# Fit covariance with uncertain fixed parameters: aluminium thickness in a silicon thermoreflectance fit

**Conventions.** Vectors are columns and $^{T}$ denotes the transpose. An error is the value used or estimated minus the true value. All random errors have zero mean and finite variance. A fit is unweighted: it minimises the plain sum of squared residuals. Fitted parameters are collected in $p$. Parameters measured separately and then held fixed are collected in $c$.

## Problem 1. One fitted and one fixed parameter

A chip in a package dissipates the power $P$ and reaches the temperature $T=RP+T_a$. The thermal resistance $R$ is fitted. The ambient temperature $T_a$ is measured once and held fixed. Readings are taken at $P_0$, $2P_0$ and $3P_0$, with independent errors $\varepsilon_i$ of standard deviation $\sigma$. The ambient reading has an error $\delta$ of standard deviation $s$, independent of the $\varepsilon_i$. Find the error and the variance of the fitted $\hat R$.

### Solution

The readings are $y_i=iP_0R+T_a+\varepsilon_i$ with $i=1,2,3$. The fit uses $T_a+\delta$, so its residuals are

$$\rho_i=y_i-iP_0\hat R-(T_a+\delta)=iP_0(R-\hat R)+\varepsilon_i-\delta .$$

Setting the derivative of $\sum_i\rho_i^2$ with respect to $\hat R$ to zero gives $\sum_i i\,\rho_i=0$. With $\sum_i i^2=14$ and $\sum_i i=6$,

$$\hat R-R=\frac{\varepsilon_1+2\varepsilon_2+3\varepsilon_3-6\delta}{14P_0}.$$

The four errors are independent, so their variances add with squared coefficients:

$$\mathrm{Var}(\hat R)=\frac{14\sigma^2+36s^2}{196P_0^2}=\frac{\sigma^2}{14P_0^2}+\frac{9s^2}{49P_0^2}.$$

The ambient error is shared by all three readings. If $s^2$ were instead added to $\sigma^2$ as independent noise on each reading, its coefficient would be $1/(14P_0^2)$. This is smaller than the correct $9/(49P_0^2)$.

## Problem 2. The error of a general linearised fit

Data $y=f(p,c)+\varepsilon$ are fitted by varying $p$, while $c$ is held at the measured value $c_0=c+\delta$. Let

$$J=\frac{\partial f}{\partial p},\qquad K=\frac{\partial f}{\partial c},$$

and let $f$ be linear in $p$ and $c$ over the range of the errors. $J$ has full column rank. Find the error $\Delta=\hat p-p$ of the estimate.

### Solution

By linearity the fitted curve is $f(\hat p,c_0)=f(p,c)+J\Delta+K\delta$. The residual vector is therefore

$$\rho=y-f(\hat p,c_0)=\varepsilon-K\delta-J\Delta .$$

The gradient of $\rho^T\rho$ with respect to $\Delta$ is $-2J^T\rho$. Setting it to zero yields the normal equations

$$J^TJ\,\Delta=J^T(\varepsilon-K\delta).$$

The matrix $J^TJ$ is invertible. If $J^TJv=0$, then $v^TJ^TJv=|Jv|^2=0$, hence $Jv=0$, and full column rank gives $v=0$. The second derivative $2J^TJ$ is then positive definite, so the stationary point is the unique minimum. With

$$J^+=(J^TJ)^{-1}J^T,\qquad J^+J=1,$$

the error is

$$\Delta=J^+(\varepsilon-K\delta).$$

The minus sign has a direct meaning. An error $\delta$ moves the model curve by $K\delta$, and the fitted parameters move so as to compensate for it.

## Problem 3. The covariance and the effect of repetition

The noise has covariance $S_n=\langle\varepsilon\varepsilon^T\rangle$ and the fixed parameters have covariance $S_c=\langle\delta\delta^T\rangle$. The fixed parameters were measured independently of the fitted data, so $\langle\varepsilon\delta^T\rangle=0$.

(a) Find the covariance of $\hat p$.

(b) The measurement is repeated $M$ times with independent noise of the same covariance $S_n$. All repetitions are fitted together with the same $c_0$. Find the new covariance.

### Solution

**(a)** Both errors have zero mean, so $\langle\Delta\rangle=0$ and the covariance is $\langle\Delta\Delta^T\rangle$. The product contains

$$\langle(\varepsilon-K\delta)(\varepsilon-K\delta)^T\rangle
=S_n-\langle\varepsilon\delta^T\rangle K^T-K\langle\delta\varepsilon^T\rangle+KS_cK^T .$$

The two middle terms vanish by independence. Since $J^TJ$ is symmetric, $(J^+)^T=J(J^TJ)^{-1}$, and

$$\boxed{\mathrm{Cov}(\hat p)=(J^TJ)^{-1}J^T\left[S_n+KS_cK^T\right]J(J^TJ)^{-1}}$$

For Problem 1, $J=P_0(1,2,3)^T$ and $K=(1,1,1)^T$. Then $J^TJ=14P_0^2$ and $J^TK=6P_0$. The boxed formula returns $\sigma^2/(14P_0^2)+36s^2/(196P_0^2)$, as found there.

**(b)** The stacked Jacobian consists of $M$ copies of $J$, so its normal matrix is $MJ^TJ$. The estimate is the mean of the $M$ separate estimates:

$$\Delta=\frac1M\sum_{m=1}^{M}J^+\varepsilon_m-J^+K\delta .$$

The noise vectors are independent of one another, while $\delta$ is common to all repetitions. Hence

$$\mathrm{Cov}(\hat p)=\frac1M\,J^+S_n(J^+)^T+J^+KS_cK^T(J^+)^T .$$

Repetition reduces the first term as $1/M$ and leaves the second term unchanged.

## Problem 4. Phase lag of an aluminium film on silicon

An aluminium film of thickness $h$ and volumetric heat capacity $C_A$ lies on silicon of conductivity $k$ and volumetric heat capacity $C_S$. The interface conductance is $G$. The film absorbs the flux $q_0e^{i\omega t}$. The premises are:

- heat flows along the film normal;
- the film temperature is uniform through its thickness;
- the silicon is semi-infinite;
- no heat leaves through the free surface.

The measured signal is the phase lag $\theta$ of the film temperature behind the absorbed flux. Find $\theta$.

### Solution

All amplitudes carry the factor $e^{i\omega t}$. In the silicon, at depth $x$, the heat equation is $kT''=i\omega C_ST$. Its decaying solution is

$$T=T_se^{-qx},\qquad q=(1+i)\sqrt{\frac{\omega C_S}{2k}} .$$

The flux entering the silicon is $j=kqT_s=(1+i)\sqrt{\omega kC_S/2}\;T_s$. Define the dimensionless groups

$$r=\frac1G\sqrt{\frac{\omega kC_S}{2}},\qquad w=\frac{\omega C_Ah}{G}.$$

Then $j=Gr(1+i)T_s$. The same flux crosses the interface, so $j=G(T_f-T_s)$, where $T_f$ is the film temperature. Eliminating $T_s$ gives

$$j=G\,T_f\,\frac{r(1+i)}{1+r(1+i)} .$$

The energy balance of the film is $q_0=i\omega C_AhT_f+j$. Division by $GT_f$ yields

$$\frac{q_0}{GT_f}=iw+\frac{r(1+i)}{1+r(1+i)}=iw+\frac{r(1+2r)+ir}{1+2r+2r^2}.$$

The argument of this ratio is the lag $\theta$. The real part is positive, so $\theta=\arctan u$, where $u$ is the imaginary part divided by the real part:

$$u=\frac{1}{1+2r}+w\,\frac{1+2r+2r^2}{r(1+2r)}
=\frac1{1+2r}+w\left(1+\frac1r-\frac1{1+2r}\right).$$

## Problem 5. What a thickness error does to the fit

The phase lag is measured at several frequencies. The fitted parameters are $p=(\ln k,\ln G)^T$ and the fixed parameter is $c=\ln h$. The heat capacities are taken as known. The film thickness has the standard deviation $\sigma_h$, and $s=\sigma_h/h$ is the standard deviation of $\ln h$ to first order.

(a) Find the sensitivities $S_k=\partial\theta/\partial\ln k$, $S_G=\partial\theta/\partial\ln G$ and $S_h=\partial\theta/\partial\ln h$.

(b) Find the covariance of $(\ln\hat k,\ln\hat G)$, given that $J$ has full column rank.

(c) Show that the residuals of the linearised fit do not reveal a thickness error.

(d) Let $S_n=\sigma^2\,1$. Show that fitting the thickness too, with its separate measurement included as a weighted datum, gives the same estimate of $p$.

### Solution

**(a)** The lag depends on the parameters through $r$ and $w$ alone. Define

$$A=-r\frac{\partial u}{\partial r}=\frac{2r(1-w)}{(1+2r)^2}+\frac wr,\qquad
B=w\frac{\partial u}{\partial w}=w\left(1+\frac1r-\frac1{1+2r}\right).$$

Since $r\propto k^{1/2}G^{-1}$ and $w\propto hG^{-1}$, the chain rule gives

$$S_k=-\frac{A}{2(1+u^2)},\qquad S_G=\frac{A-B}{1+u^2},\qquad S_h=\frac{B}{1+u^2}.$$

**(b)** At every frequency the three sensitivities satisfy

$$2S_k+S_G+S_h=0 .$$

The columns of $J$ contain $S_k$ and $S_G$, and $K$ contains $S_h$. The relation therefore reads

$$K=-Jb,\qquad b=\begin{pmatrix}2\\1\end{pmatrix},\qquad J^+K=-b .$$

Problem 2 then gives $\Delta=J^+\varepsilon+b\,\delta$. A film thickness entered one percent too large raises the fitted $k$ by two percent and the fitted $G$ by one percent, to first order. The boxed covariance becomes

$$\mathrm{Cov}(\hat p)=J^+S_n(J^+)^T+s^2\begin{pmatrix}4&2\\2&1\end{pmatrix}.$$

The second term contains neither the frequencies nor the heat capacities. The cause is a scaling symmetry. Replacing $(k,G,h)$ by $(z^2k,zG,zh)$ leaves $r$ and $w$ unchanged, and hence $\theta$ at every frequency. Noise-free data fitted with $h_0$ in place of $h$ are thus reproduced with zero residual by $\hat k=k(h_0/h)^2$ and $\hat G=G\,h_0/h$.

**(c)** Inserting $\Delta$ into the residual vector of Problem 2 gives

$$\rho=(1-JJ^+)(\varepsilon-K\delta).$$

Here $(1-JJ^+)K=-(J-JJ^+J)b=0$, because $J^+J=1$. The residuals are independent of $\delta$.

**(d)** Let $y'$ be the data minus the model at a reference $p$ and at the entered thickness. Let $a$ be the correction to the reference $p$ and $g$ the correction to the entered $\ln h$. The joint fit minimises

$$\frac{|y'-Ja-Kg|^2}{\sigma^2}+\frac{g^2}{s^2}
=\frac{|y'-J(a-bg)|^2}{\sigma^2}+\frac{g^2}{s^2}.$$

For any $g$, the first term reaches the same minimum at $a=J^+y'+bg$. The second term then selects $g=0$, so $a=J^+y'$. This is the estimate of the fit with fixed thickness, and its covariance is the one found in (b).

## Problem 6. Uncertainty budget for the silicon fit

An aluminium film has the measured thickness 80 nm with standard deviation 2 nm. The phase lag is recorded at six frequencies, starting at 1 MHz and doubling each time. The phase errors are independent, each with standard deviation 0.005 rad. The model is evaluated at the silicon conductivity 130 W/(m K) (compiled value, Ioffe Institute). The remaining parameters are assumed:

- $C_S$ = 1.6 J/(cm³ K);
- $C_A$ = 2.4 J/(cm³ K);
- $G$ = 100 W/(mm² K).

(a) Find the standard deviations of $\hat k$ and $\hat G$ and their correlation coefficient.

(b) Find the thickness uncertainty at which noise and thickness contribute equally to the variance of $\ln\hat k$.

(c) Find the standard deviation of $\ln\hat k$ after 16 repetitions on the same film.

(d) Find the standard deviation of $\ln(\hat k/\hat G^2)$ for a single measurement.

### Solution

**(a)** With $\omega=2\pi f$, the groups at the lowest frequency are $r$ = 0.256 and $w$ = 0.0121. Each doubling of $f$ multiplies $r$ by $\sqrt2$ and $w$ by 2. The formulas of Problem 5 give the sensitivities in radians per unit change of the logarithm:

| $f$ (MHz) | $S_k$ | $S_G$ | $S_h$ |
|---|---|---|---|
| 1 | -0.0890 | 0.1439 | 0.0340 |
| 2 | -0.1063 | 0.1589 | 0.0537 |
| 4 | -0.1207 | 0.1552 | 0.0863 |
| 8 | -0.1294 | 0.1187 | 0.1402 |
| 16 | -0.1293 | 0.0341 | 0.2245 |
| 32 | -0.1159 | -0.1024 | 0.3342 |

The determinant of $J^TJ$ is 0.00455. It is nonzero, so $J$ has full column rank and the covariance formula applies.

For $S_n=\sigma^2\,1$ the noise term is $\sigma^2(J^TJ)^{-1}$. The relative thickness uncertainty is $s$ = 2.5 %. It contributes $2s$ to the standard deviation of $\ln\hat k$ and $s$ to that of $\ln\hat G$. The two sources add in quadrature:

| Standard deviation (%) | $\ln\hat k$ | $\ln\hat G$ |
|---|---|---|
| noise | 2.3 | 2.1 |
| aluminium thickness | 5.0 | 2.5 |
| total | 5.5 | 3.3 |

To first order, multiplication by $k$ and $G$ converts the totals to 7.2 W/(m K) for the conductivity and 3.3 W/(mm² K) for the conductance. These are uncertainties of the model system with the assumed parameters.

The correlation coefficient is the off-diagonal element of the total covariance divided by the product of the two standard deviations. Its value is 0.87. Noise alone would give 0.64. The thickness error moves both logarithms in the same direction and raises the correlation here.

**(b)** Equality requires $4s^2=\sigma^2[(J^TJ)^{-1}]_{11}$, hence

$$\sigma_h=\frac{h\sigma}{2}\sqrt{[(J^TJ)^{-1}]_{11}} .$$

This is 0.92 nm. The stated thickness uncertainty is larger, so thickness dominates the variance of $\ln\hat k$.

The thickness contribution to the standard deviation of $\ln\hat k$ rises in proportion to $\sigma_h$ and crosses the constant noise contribution at 0.92 nm; beyond the crossing, the total approaches the thickness line. The two contributions and their sum in quadrature are plotted against $\sigma_h$ for a single measurement at the six frequencies. The film thickness is held at 80 nm, the phase error at 0.005 rad, and the remaining parameters at the values given above.

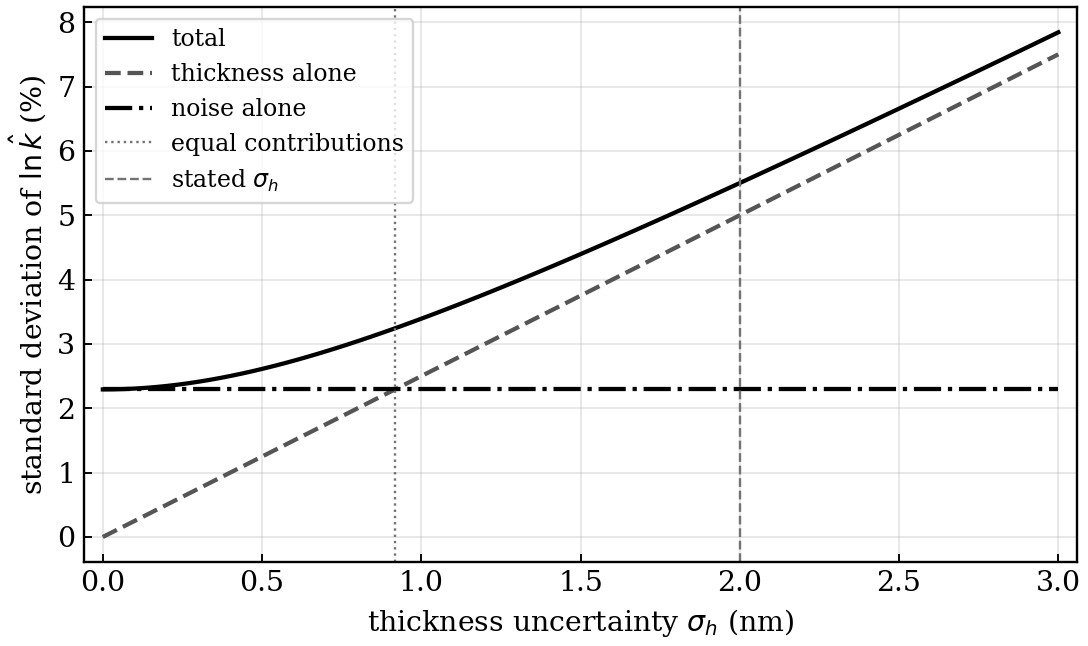

**(c)** By Problem 3(b), the noise variance is divided by 16 and the thickness variance stays. The standard deviation of $\ln\hat k$ becomes 5.03 %. In the limit of many repetitions on the same film it tends to $2s$, which is 5.00 %.

**(d)** The combination is $\ln(\hat k/\hat G^2)=v^T\hat p$ with $v=(1,-2)^T$. Since $v^Tb=2-2=0$, the thickness error cancels. The variance is

$$v^T\mathrm{Cov}(\hat p)\,v=\sigma^2\,v^T(J^TJ)^{-1}v .$$

The standard deviation is 3.3 %. Dropping the off-diagonal elements of the total covariance would give 8.5 % instead. The full matrix is therefore needed when $\hat k$ and $\hat G$ enter a further calculation together.